\section*{Coercive voltage and loop tilt: reading a passive layer from a hysteresis loop}

A dielectric in series with a ferroelectric tilts the switching flanks of the charge--voltage loop and increases their separation at equal polarisation. From one measured loop, this page infers the switching field and linear permittivity of the ferroelectric, together with the electrical thickness of the passive layer.

The system is a model stack of the Hf$_{0.5}$Zr$_{0.5}$O$_2$/SiO$_2$/silicon kind. Its film thickness is given. Its other layer parameters are unknown at the start.

\subsection*{Model and conventions}

The ferroelectric has thickness $d_f$ and linear relative permittivity $\varepsilon_f$. The interlayer has thickness $d_i$ and relative permittivity $\varepsilon_i$. Fields, displacement and polarisation count as positive when they point from the top electrode to the silicon. The voltage $V$ is that of the top electrode relative to the silicon, with the silicon surface potential already subtracted. It equals the drop across the two layers plus a constant built-in voltage $V_b$.

The premises are:
\begin{itemize}
\item All quantities are averages over the electrode area, and the sweep is quasi-static.
\item There is no charge in the interlayer or at its boundary with the ferroelectric, and no leakage.
\item $P$ denotes the switchable polarisation alone. The linear response is carried by $\varepsilon_f$.
\item $P$ is frozen while the ferroelectric field $E$ obeys $|E|<E_c$. It grows at $E=+E_c$ and falls at $E=-E_c$.
\end{itemize}

Without interfacial charge the displacement $D$ is the same in both layers:
\begin{equation}
D=\varepsilon_0\varepsilon_f E+P=\varepsilon_0\varepsilon_i E_i .
\label{eq:D}
\end{equation}
Adding the voltage drops $Ed_f$ and $E_id_i$ gives two equivalent forms,
\begin{equation}
V-V_b=E\,d_f+sD
=E\left(d_f+\frac{d_i\varepsilon_f}{\varepsilon_i}\right)+sP,
\qquad s=\frac{d_i}{\varepsilon_0\varepsilon_i}.
\label{eq:V}
\end{equation}

\subsection*{What each part of the loop measures}

\textbf{Flanks.} During switching $E=\pm E_c$ is constant. Equation \eqref{eq:V} then gives $dV/dP=dV/dD=s$. Without the interlayer $s=0$, and the flank is vertical in a plot of charge against voltage.

The separation of the two flanks depends on what is held equal. At equal $D$ it is $2U$, and at equal $P$ it is $2V_c$, with
\begin{equation}
U=E_cd_f,\qquad
V_c=E_c\left(d_f+\frac{d_i\varepsilon_f}{\varepsilon_i}\right).
\label{eq:UVc}
\end{equation}
For $V_b=0$, the ascending flank therefore crosses $D=0$ at $U$ and $P=0$ at $V_c$. The difference arises because $P=0$ on this flank still leaves the displacement $\varepsilon_0\varepsilon_fE_c$, which causes a voltage drop in the interlayer.

\textbf{Frozen branches.} After the sweep turns round, $P$ stays constant while $E$ runs from one threshold to the other. Differentiating \eqref{eq:D} and \eqref{eq:V} at fixed $P$ gives the series capacitance per area,
\begin{equation}
C=\left.\frac{dD}{dV}\right|_P
=\left(\frac{d_f}{\varepsilon_0\varepsilon_f}+s\right)^{-1}.
\label{eq:C}
\end{equation}
Since $E$ changes by $2E_c$ in magnitude, the branch spans a voltage $2V_c$.

\textbf{Inversion.} Equation \eqref{eq:C} gives $d_f/(\varepsilon_0\varepsilon_f)=(1-sC)/C$. Inserting this in \eqref{eq:UVc} yields
\begin{equation}
E_c=\frac{U}{d_f},\qquad
\varepsilon_f=\frac{d_fC}{\varepsilon_0(1-sC)},\qquad
\frac{d_i}{\varepsilon_i}=\varepsilon_0s,\qquad
V_c=\frac{U}{1-sC}.
\label{eq:inverse}
\end{equation}
The product $sC$ is the fraction of a small voltage step that falls across the interlayer while $P$ is frozen.

\subsection*{Data}

The following values were made for this exercise and rounded as data are. The film thickness is $d_f=$ 10 nm with a standard deviation of 0.2 nm. The recorded charge per area $Q$ differs from $D$ by a constant. Its origin is placed midway between the turning points, which lie at $\pm$35 mC/m$^2$.

\begin{center}
\begin{tabular}{rrrr}
\multicolumn{2}{c}{Ascending flank} & \multicolumn{2}{c}{Descending flank}\\
$Q$ (mC/m$^2$) & $V$ (V) & $Q$ (mC/m$^2$) & $V$ (V)\\
\hline
-5.0 & 0.49 & 5.0 & -0.28\\
5.0 & 0.91 & -5.0 & -0.73\\
15.0 & 1.35 & -15.0 & -1.15\\
25.0 & 1.79 & -25.0 & -1.58
\end{tabular}
\end{center}

On the frozen branch below the upper turning point, the readings are:

\begin{center}
\begin{tabular}{rr}
$V$ (V) & $Q$ (mC/m$^2$)\\
\hline
2.0 & 32.5\\
1.6 & 28.1\\
1.2 & 23.5\\
0.8 & 18.9\\
0.4 & 14.5
\end{tabular}
\end{center}

Flank voltages have independent errors of standard deviation $\sigma_V=$ 0.01 V at error-free charge settings. Frozen-branch charges have independent errors of standard deviation $\sigma_Q=$ 0.1 mC/m$^2$ at error-free voltage settings. The electrode area adds a common scale error to every charge, with relative standard deviation $\gamma=$ 2\%.

One further reading is kept out of the fit. The voltage distance from the upper turning point to the onset of back-switching is $w=$ 2.34 V, with standard deviation 0.03 V.

\subsection*{Step 1: fit the flanks}

Let $A$ and $B$ label the ascending and descending flanks. Both have slope $s$, but their intercepts $V_A$ and $V_B$ differ. Least squares gives $V_k=\bar V_k-s\bar Q_k$ for $k=A,B$, where bars are means over one flank, and
\begin{equation}
s=\frac{1}{S_Q}\sum_{k=A,B}\sum_j(Q_{kj}-\bar Q_k)V_{kj},
\qquad
S_Q=\sum_{k=A,B}\sum_j(Q_{kj}-\bar Q_k)^2 .
\label{eq:fit}
\end{equation}
The half-separation at equal charge is
\begin{equation}
U=\frac{V_A-V_B}{2}=M-hs,\qquad
M=\frac{\bar V_A-\bar V_B}{2},\qquad
h=\frac{\bar Q_A-\bar Q_B}{2}.
\label{eq:U}
\end{equation}
The data give $s=$ 43.3 m$^2$/F and $U=$ 0.602 V.

Eight readings and three fitted parameters leave five degrees of freedom. The residual standard deviation is 0.0079 V, below the stated $\sigma_V$. The readings are thus compatible with two straight, parallel flanks.

The built-in voltage and the charge origin cannot be separated by this fit. If $D=Q+Q_0$, both intercepts contain the sum $V_b+sQ_0$. It cancels from $U$, so neither constant is needed here.

\subsection*{Step 2: fit the frozen branch}

A least-squares line through the frozen-branch readings has slope
\begin{equation}
C=\frac{1}{S_V}\sum_j(V_j-\bar V)Q_j,\qquad
S_V=\sum_j(V_j-\bar V)^2,
\label{eq:Cfit}
\end{equation}
where the sums run over that branch. The result is $C=$ 11.3 mF/m$^2$, so $sC=$ 0.489.

\subsection*{Step 3: invert}

Equation \eqref{eq:inverse} now gives
\begin{itemize}
\item switching field $E_c=$ 0.602 MV/cm;
\item linear permittivity $\varepsilon_f=$ 25.0;
\item interlayer ratio $d_i/\varepsilon_i=$ 0.383 nm;
\item coercive voltage $V_c=$ 1.18 V.
\end{itemize}

The interlayer enters \eqref{eq:V} through $d_i/\varepsilon_i$. Different layers with the same ratio therefore produce the same loop. A physical thickness requires one more input: with an assumed $\varepsilon_i=$ 4, the model interlayer is 1.53 nm thick.

Dividing $V_c$ by $d_f$ would give an apparent switching field of 1.18 MV/cm. This exceeds $E_c$ by the factor $1/(1-sC)=$ 1.96, because part of $V_c$ falls across the interlayer.

\subsection*{Step 4: carry the errors through}

\textbf{Reading errors.} For fixed settings, the two fits give
\begin{equation}
\sigma_s^2=\frac{\sigma_V^2}{S_Q},\qquad
\sigma_C^2=\frac{\sigma_Q^2}{S_V}.
\label{eq:slopes}
\end{equation}
Each flank mean has variance $\sigma_V^2/4$, so $M$ has variance $\sigma_V^2/8$. The weights in \eqref{eq:fit} sum to zero on each flank, which makes $M$ and $s$ uncorrelated. Equation \eqref{eq:U} then gives
\begin{equation}
\sigma_U^2=\frac{\sigma_V^2}{8}+h^2\sigma_s^2,\qquad
\mathrm{cov}(U,s)=-h\sigma_s^2 .
\label{eq:cov}
\end{equation}
The covariance matters for $V_c$. Differentiating $V_c=(M-hs)/(1-sC)$ gives
\begin{equation}
dV_c=\frac{dM+(CV_c-h)\,ds+sV_c\,dC}{1-sC}.
\label{eq:dVc}
\end{equation}
The three differentials are uncorrelated, hence
\begin{equation}
\sigma_{V_c}^2=
\frac{\sigma_V^2/8+(CV_c-h)^2\sigma_s^2+s^2V_c^2\sigma_C^2}{(1-sC)^2}.
\label{eq:sVc}
\end{equation}
This gives $\sigma_{V_c}=$ 0.011 V. Treating $U$ and $s$ as independent would replace $(CV_c-h)^2$ by $C^2V_c^2+h^2$ and give 0.015 V.

\textbf{Area error.} Suppose each recorded charge is too large by a factor $1+g$. Then $s$ is divided by $1+g$, while $C$ and $h$ are multiplied by it. The products $sC$ and $hs$ do not change. The area error therefore drops out of $U$, $E_c$ and $V_c$. It multiplies $\varepsilon_f$ by $1+g$ and divides $d_i/\varepsilon_i$ by the same factor.

\textbf{Combined errors.} The logarithmic differential of $\varepsilon_f$ from readings and thickness is
\begin{equation}
\frac{d\varepsilon_f}{\varepsilon_f}
=\frac{dd_f}{d_f}+\frac{1}{1-sC}\left(\frac{dC}{C}+C\,ds\right).
\label{eq:def}
\end{equation}
With thickness, area and reading errors independent, the relative variances to first order are
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_{E_c}}{E_c}\right)^2
&=\left(\frac{\sigma_U}{U}\right)^2+\left(\frac{\sigma_{d_f}}{d_f}\right)^2,\\
\left(\frac{\sigma_{\varepsilon_f}}{\varepsilon_f}\right)^2
&=\left(\frac{\sigma_{d_f}}{d_f}\right)^2+\gamma^2
+\frac{(\sigma_C/C)^2+C^2\sigma_s^2}{(1-sC)^2},\\
\left(\frac{\sigma_{d_i/\varepsilon_i}}{d_i/\varepsilon_i}\right)^2
&=\left(\frac{\sigma_s}{s}\right)^2+\gamma^2 .
\end{aligned}
\label{eq:relative}
\end{equation}

\begin{center}
\begin{tabular}{lrr}
Inferred quantity & Value & Standard deviation\\
\hline
$E_c$ (MV/cm) & 0.602 & 0.013\\
$\varepsilon_f$ & 25.0 & 0.80\\
$d_i/\varepsilon_i$ (nm) & 0.383 & 0.0082\\
$V_c$ (V) & 1.18 & 0.011
\end{tabular}
\end{center}

For $E_c$, the thickness error exceeds the reading error. More precise voltages would leave that thickness contribution unchanged. For $\varepsilon_f$, the thickness and area errors each exceed the contribution from the readings, even after the latter is amplified by $1/(1-sC)$.

\subsection*{Step 5: test the inference}

The reserved reading should equal $2V_c$. The fitted parameters predict 2.36 V, against the recorded 2.34 V. The difference is 0.018 V, smaller than the combined standard deviation $\sqrt{4\sigma_{V_c}^2+\sigma_w^2}=$ 0.037 V. The corner position thus agrees with the slopes and the flank separation.

The readings must also lie on the segments to which they were assigned. Along a frozen branch the charge changes by $2CV_c=$ 26.6 mC/m$^2$. Starting from the lower turning point, the ascending flank begins at −8.36 mC/m$^2$, below its first tabulated charge. By symmetry of the turning charges, the descending flank begins at 8.36 mC/m$^2$, above its first tabulated charge.

The fitted frozen line meets the flanks at −0.140 V and 2.22 V, and all five frozen-branch voltages lie between these corners. The assignment of readings is therefore consistent with the inferred model.

Two steep flanks and two flatter frozen branches close the loop, and the tabulated readings lie along three of these four sides. The curves show the recorded charge $Q$ against the voltage $V$ for the fitted flanks and frozen branch, with the turning charges held at $\pm$35 mC/m$^2$. The lower frozen branch, for which there are no readings, is drawn from the lower turning point with the same slope $C$.

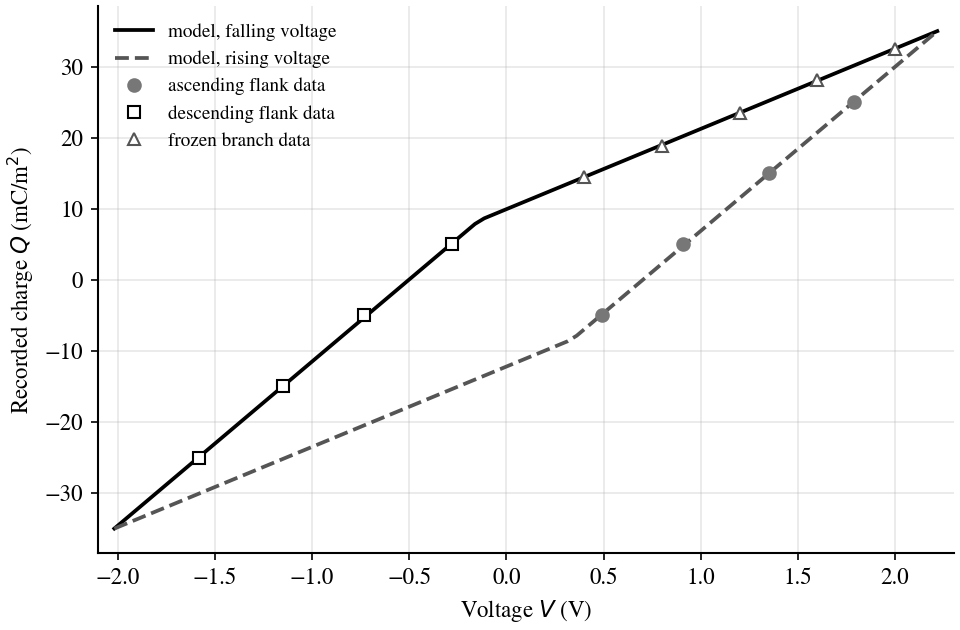

